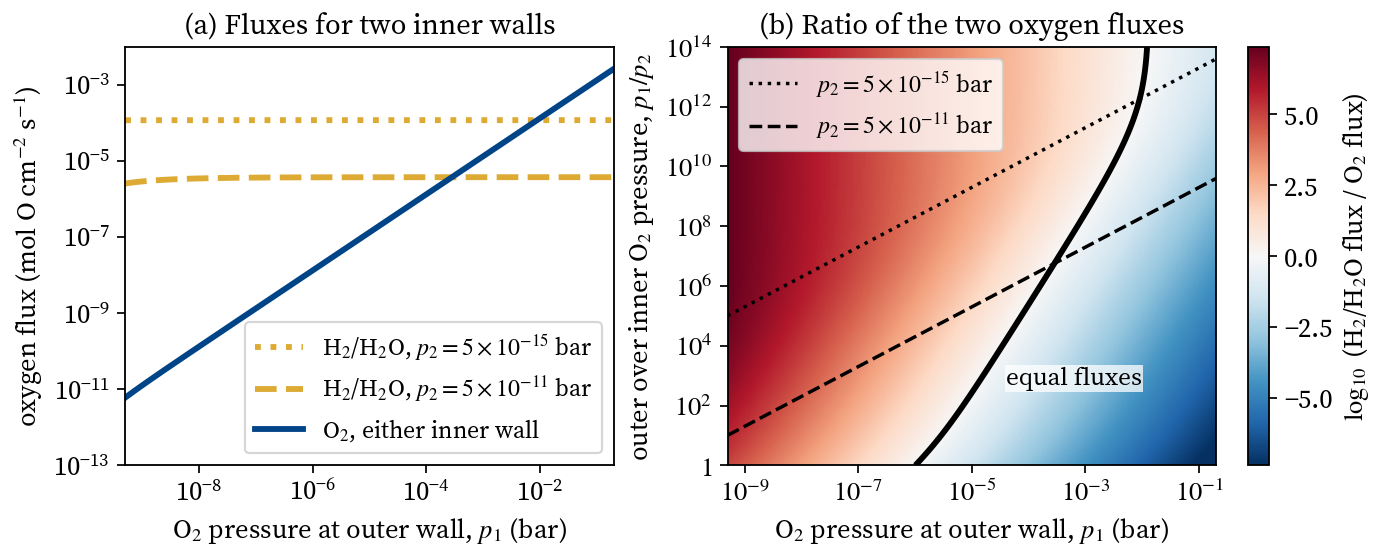

Two carriers can bring oxygen through a pore in an oxide scale. O₂ can diffuse by itself, or H₂ can pick up oxygen at the outer wall, deliver it to the inner wall as H₂O and return. The curves come from a diffusion model of a pore 20 µm long and 1 µm wide, filled mainly with N₂ at 1273 K. H₂ and H₂O total 0.02 bar at the outer wall, both walls are in equilibrium with the gas, and the pore's side is inert. The pressures $p_1$ and $p_2$ state how oxidising each wall is.

**1. Connect the panels.** Each straight line in (b) holds $p_2$ fixed, so it follows one yellow curve in (a). Where it meets the thick black contour, that yellow curve crosses the blue one. The colour gives their vertical separation in decades. Check this at the left end of the dashed curves: count the decades in (a), then match the colour in (b).

**2. Ask which flux changes the colour.** Follow the dashed line in (b) leftwards from the contour. The red deepens, yet the dashed yellow curve in (a) hardly moves. The carrier gains its lead because O₂ fades, in proportion to $p_1$. A ratio map shows who wins; only the flux panel shows how much oxygen arrives.

**3. Choose for a given outer wall.** Go up the map at $p_1=10^{-3}$ bar. The dashed and dotted lines lie on opposite sides of the contour, so the better carrier depends on the inner wall. A lower $p_2$ converts more H₂O to H₂ there, which strengthens the return flow.

**4. Test how far that help goes.** While returning H₂ is scarce, the carrier flux varies as $p_2^{-1/2}$. Lowering $p_2$ by $10^4$ should then raise it 100-fold. Compare the two yellow plateaus: the gain is only about 30-fold. The limited supply of hydrogen-bearing gas is beginning to show.

**5. Turn the contour's bend into a limit.** Near the top of (b), the contour becomes almost vertical: lowering $p_2$ further barely shifts the point of equality. At best, the H₂O pressure falls by the whole 0.02 bar between the walls, while the O₂ pressure falls by $p_1$. H₂O diffuses 1.3 times as fast, but O₂ carries two atoms, so equality requires

$$1.3\times0.02\ \text{bar}=2p_1,\qquad p_1=0.013\ \text{bar}.$$

Compare this with the contour's upper end.

The map therefore gives three ranges to choose from. To the right of this limit, O₂ wins for every inner wall. To the left of the contour's foot on the bottom edge, H₂/H₂O wins for every $p_2$ below $p_1$. Between them, the inner wall decides. The upper limit scales with the hydrogen-bearing gas: with a tenth as much, O₂ would be the better carrier at any $p_1$ above 0.0013 bar.